# Quadratic short-time decay and the Zeno time

**At "the survival probability": the premises.** The Hamiltonian $H$ is self-adjoint and independent of time. The system starts in a normalised state $|0\rangle$ for which $H|0\rangle$ has a finite norm, so that the mean energy and the energy variance exist:

$$\hbar\omega_0=\langle0|H|0\rangle,\qquad (\Delta H)^2=\big\|(H-\hbar\omega_0)|0\rangle\big\|^2 .$$

We take $\Delta H>0$. Frequencies are angular, integrals without limits run over the real line, and $\operatorname{sinc}\xi=\sin\xi/\xi$. The survival amplitude, with the phase of the mean energy removed, and the survival probability are

$$A(t)=\langle0|e^{-i(H-\hbar\omega_0)t/\hbar}|0\rangle=\int e^{-i\nu t}\,d\mu(\nu),\qquad P(t)=|A(t)|^2 . \tag{1}$$

The integral form is the spectral theorem: $\mu$ is the probability distribution of $\nu=E/\hbar-\omega_0$ in the initial state, with $E$ the energy. Its moments $m_n=\int\nu^n d\mu$ begin with $m_0=1$, $m_1=0$ and $m_2=(\Delta H/\hbar)^2$.

**At "P is even in t".** Multiplying (1) by its complex conjugate gives a double integral of $e^{-i(\nu-\nu')t}$. The imaginary part changes sign when $\nu$ and $\nu'$ are exchanged, so it integrates to zero:

$$P(t)=\iint\cos[(\nu-\nu')t]\,d\mu(\nu)\,d\mu(\nu')=P(-t). \tag{2}$$

No time-reversal symmetry of $H$ has been used.

**At "hence the decay starts quadratically".** Evenness leaves room for a term in $|t|$. The Lorentzian distribution $d\mu=(\gamma/2\pi)\,d\nu/(\nu^2+\gamma^2/4)$ gives the even function $P=e^{-\gamma|t|}$, and its second moment diverges. To see how a finite variance excludes this, insert $1-\cos z=\tfrac12z^2\operatorname{sinc}^2(z/2)$ in (2):

$$\frac{1-P(t)}{t^2}=\frac12\iint(\nu-\nu')^2\operatorname{sinc}^2\frac{(\nu-\nu')t}{2}\,d\mu(\nu)\,d\mu(\nu').$$

The factor $\operatorname{sinc}^2$ is at most 1 and tends to 1 as $t\to0$. Without it the right side equals $m_2-m_1^2=m_2$, which is finite. Dominated convergence therefore allows the limit to be taken inside the integral:

$$\boxed{P(t)=1-\frac{t^2}{\tau_Z^2}+o(t^2),\qquad \tau_Z=\frac{\hbar}{\Delta H}.} \tag{3}$$

This defines the Zeno time $\tau_Z$. The same bound on $\operatorname{sinc}^2$ gives, for every $t$,

$$1-P(t)\le\frac{t^2}{\tau_Z^2}. \tag{4}$$

From here on $t>0$.

**At "Zeno".** Let $N$ instantaneous projective measurements, spaced by $t/N$, test whether the system is in $|0\rangle$. Each positive outcome restores that state, so all are positive with probability $P(t/N)^N$. For $N>t/\tau_Z$, (4) and Bernoulli's inequality give

$$P(t/N)^N\ge\left(1-\frac{t^2}{N^2\tau_Z^2}\right)^N\ge1-\frac{t^2}{N\tau_Z^2}.$$

At fixed $t$ this tends to 1 as $N\to\infty$: frequent measurement suppresses the decay.

**At "the spectral density": where the sum rule comes from.** Introduce the projector $Q=1-|0\rangle\langle0|$, the operator $H_Q=QHQ$ and the vector $|v\rangle=QH|0\rangle=(H-\hbar\omega_0)|0\rangle$. Then

$$H=\hbar\omega_0|0\rangle\langle0|+H_Q+|v\rangle\langle0|+|0\rangle\langle v| . \tag{5}$$

Assume that in the range of $Q$ the operator $H_Q$ has a complete set of continuum eigenstates $|\omega,j\rangle$ of energy $\hbar\omega$, normalised to $\delta(\omega-\omega')\delta_{jj'}$, where $j$ labels any degeneracy. Define

$$G(\omega)=\frac1{\hbar^2}\sum_j|\langle\omega,j|v\rangle|^2, \tag{6}$$

with $G=0$ outside the spectrum. Completeness gives $\int G\,d\omega=\langle v|v\rangle/\hbar^2$, and $\langle v|v\rangle=(\Delta H)^2$ by definition. At any strength of the coupling, therefore,

$$\boxed{\frac1{\tau_Z^2}=\int G(\omega)\,d\omega .} \tag{7}$$

**At "eliminate the continuum".** Write $e^{-i(H-\hbar\omega_0)t/\hbar}|0\rangle=A(t)|0\rangle+|\chi(t)\rangle$ with $|\chi\rangle$ in the range of $Q$. By (5) the two projections of the Schrödinger equation are

$$i\hbar\dot A=\langle v|\chi\rangle,\qquad i\hbar|\dot\chi\rangle=(H_Q-\hbar\omega_0)|\chi\rangle+A|v\rangle .$$

Since $|\chi(0)\rangle=0$, the second has the solution

$$|\chi(t)\rangle=-\frac i\hbar\int_0^t e^{-i(H_Q-\hbar\omega_0)(t-s)/\hbar}|v\rangle\,A(s)\,ds .$$

Substituting it in the first and using (6) gives a closed equation, with no approximation made:

$$\dot A(t)=-\int_0^tK(t-s)A(s)\,ds,\qquad K(s)=\int G(\omega)\,e^{-i(\omega-\omega_0)s}\,d\omega . \tag{8}$$

Because $G\ge0$, (7) implies $|K(s)|\le K(0)=1/\tau_Z^2$.

**At "to second order": in what, and with what remainder.** The order counts powers of $|v\rangle$ at fixed $H_Q$, $\omega_0$ and $t$, so $K$ is of second order. Putting $A=1$ on the right of (8) and integrating once more gives

$$A(t)=1-\int_0^t(t-s)K(s)\,ds+\dots$$

The second-order part of $1-P$ is thus $D(t)=2\operatorname{Re}\int_0^t(t-s)K(s)\,ds$. Each frequency in $K$ contributes through

$$2\int_0^t(t-s)\cos\nu s\,ds=\frac{2(1-\cos\nu t)}{\nu^2}=t^2\operatorname{sinc}^2\frac{\nu t}{2},$$

with $\nu=\omega-\omega_0$. Hence

$$\boxed{D(t)=t^2\int G(\omega)\operatorname{sinc}^2\frac{(\omega-\omega_0)t}{2}\,d\omega .} \tag{9}$$

As $t\to0$ this reproduces (3) through (7).

Each further iteration of (8) adds one factor $K$ and two time integrations, so the $n$th term of $A$ is at most $(t/\tau_Z)^{2n}/(2n)!$ in modulus. These bounds sum to $\cosh(t/\tau_Z)$. Squaring that series and removing its terms of order zero and two leaves

$$|1-P(t)-D(t)|\le\sinh^2\frac{t}{\tau_Z}-\frac{t^2}{\tau_Z^2}. \tag{10}$$

**At "the sinc becomes a delta function".** Assume that $G$ is bounded, and continuous and positive at $\omega_0$. Substitute $\xi=(\omega-\omega_0)t/2$ in (9). Dominated convergence and $\int\operatorname{sinc}^2\xi\,d\xi=\pi$ give, as $t\to\infty$,

$$\frac{D(t)}{t}=2\int G\!\left(\omega_0+\frac{2\xi}{t}\right)\operatorname{sinc}^2\xi\,d\xi\;\longrightarrow\;2\pi G(\omega_0)\equiv\frac1\tau . \tag{11}$$

This is the golden rule, and it defines the lifetime $\tau$. It passes from $D$ to $1-P$ when the weak-coupling limit is taken first: if $|v\rangle$ is scaled by $\epsilon$ at fixed $t$, then $D$ scales as $\epsilon^2$, while the bound (10) vanishes as $\epsilon^4$.

**At "the jump time".** The parabola $t^2/\tau_Z^2$ meets the golden-rule line $t/\tau$ at

$$\boxed{t_J=\frac{\tau_Z^2}{\tau}=\frac{2\pi G(\omega_0)}{\int G\,d\omega}.} \tag{12}$$

The scale factor $\epsilon$ cancels, so $t_J$ is set by the shape of $G$ and the position of $\omega_0$ within it. Inequality (4) now reads $1-P\le(t/t_J)(t/\tau)$. The loss cannot reach the golden-rule line before $t_J$.

**At "the golden-rule regime starts near the jump time": the missing premise.** Suppose that $G$ has a single width $b$ and that $\omega_0$ lies in its bulk. That is, $G=g[(\omega-\omega_0)/b]/(b\tau_Z^2)$, where $g$ has unit area, varies on a scale of order one, and has $g(0)$ of order one. Then $t_J=2\pi g(0)/b$. The integrand of (11) contains $g(2\xi/bt)$, so the limit is approached once $bt$ exceeds order one, which is on the scale of $t_J$.

For $g(z)=1/[\pi(1+z^2)]$ the kernel is $K(s)=e^{-b|s|}/\tau_Z^2$ and $t_J=2/b$. The time integral for $D$ gives

$$D(t)=\frac1\tau\left[t-\frac{t_J}{2}\left(1-e^{-2t/t_J}\right)\right],\qquad \dot D=\frac{1-e^{-2t/t_J}}{\tau}.$$

At $t_J$ the second-order rate $\dot D$ has reached the fraction 0.865 of its golden-rule value.

**At "near": a test for the opposite case.** Suppose instead that the mean square detuning

$$W^2=\tau_Z^2\int(\omega-\omega_0)^2G(\omega)\,d\omega$$

is finite, with no premise on where $\omega_0$ lies. By (5),

$$(H-\hbar\omega_0)^2|0\rangle=(\Delta H)^2|0\rangle+(H_Q-\hbar\omega_0)|v\rangle .$$

The two terms are orthogonal, so the squared norm gives $m_4=\tau_Z^{-4}+W^2\tau_Z^{-2}$. Now use $1-\cos z\ge z^2/2-z^4/24$ in (2). Since $m_1=0$, the double integral of $(\nu-\nu')^4$ is $2m_4+6m_2^2$, and

$$1-P(t)\ge\frac{t^2}{\tau_Z^2}\left(1-\frac{\Omega^2t^2}{12}\right),\qquad \Omega^2=W^2+\frac4{\tau_Z^2}. \tag{13}$$

Together, (4) and (13) bracket the loss at any coupling strength. At $t_1=2/\Omega$ the factor in parentheses is $2/3$, so

$$\frac{1-P(t_1)}{t_1/\tau}\ge\frac{2t_1}{3t_J}. \tag{14}$$

If $t_1\gg t_J$, the loss crosses the golden-rule line near $t_J$ and goes on rising quadratically, far above that line.

**At "atoms tunnelling out of an accelerated lattice": the model.** A standing wave of wavelength $\lambda=2\pi/k$ is accelerated at a rate $a$ towards negative $x$. In its frame an atom of mass $M$ has the Hamiltonian $p^2/2M+V_0\cos2kx-Fx$, with $F=Ma$. Three premises reduce this to the form (5).

First, keep the two plane waves of wave numbers $q\pm k$, which the lattice couples with matrix element $V_0/2$. Their kinetic energies are $\hbar^2(q^2+k^2)/2M\pm\hbar uq$, with $u=\hbar k/M$. Because $x=i\partial_q$, the common term is removed by a $q$-dependent phase. With Pauli matrices and $y=2\hbar uq/V_0$, the Hamiltonian becomes

$$\frac{V_0}{2}(y\sigma_z+\sigma_x)-\frac{i\hbar}{T}\partial_y,\qquad T=\frac{V_0}{2uF}.$$

Put $\cot\theta=y$ with $0<\theta<\pi$. The matrix term has the eigenvectors $|+\rangle=(\cos\frac\theta2,\sin\frac\theta2)$ and $|-\rangle=(-\sin\frac\theta2,\cos\frac\theta2)$. They obey $\langle\pm|\partial_y|\pm\rangle=0$ and $\langle+|\partial_y|-\rangle=1/[2(1+y^2)]$. The two bands therefore have the Hamiltonians

$$h_\pm=\pm\frac{V_0}{2}\sqrt{1+y^2}-\frac{i\hbar}{T}\partial_y ,$$

and the lower is coupled to the upper by $-i\hbar/[2T(1+y^2)]$. The eigenfunctions of $h_\pm$ at energy $\hbar\omega$ are proportional to $e^{i\omega Ty\mp i\varphi/2}$, where

$$\varphi(y)=\frac\kappa2\left(y\sqrt{1+y^2}+\operatorname{arsinh}y\right),\qquad \kappa=\frac{V_0T}{\hbar}.$$

Second, take for $|0\rangle$ one stationary state of the lower band, a Wannier–Stark state of energy $\hbar\omega_0$, normalised over one Brillouin zone. The zone has width $2k$ in $q$ and $T_B/T$ in $y$, where $T_B=2\hbar k/F$ is the Bloch period. The normalising factor is thus $\sqrt{T/T_B}$.

Third, take $H_Q=h_+$ on the whole $y$ axis, with no further gaps, and continue the coupled wave $v(y)$ over that axis by the same formula. Then

$$v(y)=-\frac{i\hbar}{\sqrt{TT_B}}\,\frac{e^{i\omega_0Ty+i\varphi/2}}{2(1+y^2)},\qquad \langle y|\omega\rangle=\sqrt{\frac{T}{2\pi}}\,e^{i\omega Ty-i\varphi/2}.$$

**At "the lattice time scales".** Inserting these functions in (6) gives

$$G(\omega)=\frac{|S(\omega)|^2}{2\pi T_B},\qquad S(\omega)=\int f(y)\,e^{-i(\omega-\omega_0)Ty}\,dy,\qquad f(y)=\frac{e^{i\varphi(y)}}{2(1+y^2)} .$$

Since $f$ is integrable, $G$ is bounded and continuous. Parseval's theorem turns $\int G\,d\omega$ into $(TT_B)^{-1}\int|f|^2dy$, and $W^2$ into $T^{-2}\int|f'|^2dy\big/\int|f|^2dy$. The two integrals are

$$\int|f|^2dy=\frac\pi8,\qquad \int|f'|^2dy=\int\left[\frac{y^2}{(1+y^2)^4}+\frac{\kappa^2}{4(1+y^2)}\right]dy=\frac\pi{16}+\frac{\pi\kappa^2}{4}.$$

With $S_0=S(\omega_0)$, equations (7), (11) and (12) and the definition of $W$ yield

$$\tau_Z^2=\frac{8TT_B}{\pi},\qquad \tau=\frac{T_B}{|S_0|^2},\qquad t_J=\frac{8T|S_0|^2}{\pi},\qquad W^2=\frac{4\kappa^2+1}{2T^2}. \tag{15}$$

To evaluate $S_0$, set $y=\sinh w$. The integrand becomes $e^{i\varphi}/(2\cosh w)$ with $\varphi=\kappa(2w+\sinh2w)/4$. In the strip $0\le\operatorname{Im}w\le\pi/4$ it has no pole and vanishes at both ends, so the path may be raised by $i\pi/4$. The imaginary part is then odd and drops out, leaving

$$S_0=\sqrt2\,e^{-\pi\kappa/8}\int_0^\infty e^{-(\kappa/4)\cosh2w}\,\frac{\cosh w\cos\frac{\kappa w}{2}+\sinh w\sin\frac{\kappa w}{2}}{\cosh2w}\,dw . \tag{16}$$

**At "for sodium": the numbers.** Take $M$ = 22.99 amu, with the assumed model parameters $\lambda$ = 590 nm, $V_0/h$ = 20 kHz and $a$ = 200 m/s². These give $T$ = 29.5 µs, $T_B$ = 294 µs and $\kappa$ = 3.71, and (16) gives $S_0$ = 0.0615. The time scales of the model follow from (15) and (13).

| Quantity | Value |
|---|---|
| Jump time $t_J$ | 0.284 µs |
| Time $t_1=2/\Omega$ | 11.1 µs |
| Zeno time $\tau_Z$ | 149 µs |
| Golden-rule lifetime $\tau$ | 77.7 ms |

At the jump time, (4) and (13) confine the loss to the parabola $t^2/\tau_Z^2$ within a relative deviation of $\Omega^2t_J^2/12$ = 2.2 × 10⁻⁴. At $t_1$, which is 39 times later, the loss lies between 0.00373 and 0.00560, whereas the golden-rule line gives 1.43 × 10⁻⁴. The lower bound (14) on their ratio is 26. In this model of sodium, the loss therefore crosses the golden-rule line near $t_J$ and stays within a factor $2/3$ of the Zeno parabola for the first 11.1 µs.

How long does the loss follow the Zeno parabola after it crosses the golden-rule line? The plot shows the bounds (4) and (13), which enclose the exact $1-P(t)$, and the line $t/\tau$ on logarithmic axes, for sodium with $\lambda$ = 590 nm, $V_0/h$ = 20 kHz and $a$ = 200 m/s². The two bounds are indistinguishable where they cross the line at $t_J$ and separate only as $t$ approaches $t_1$, where the loss is already at least 26 times the golden-rule value.

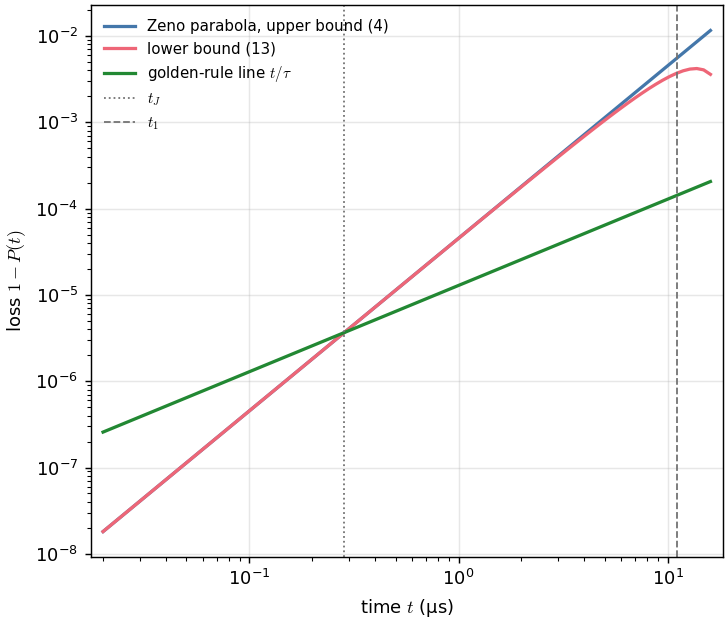

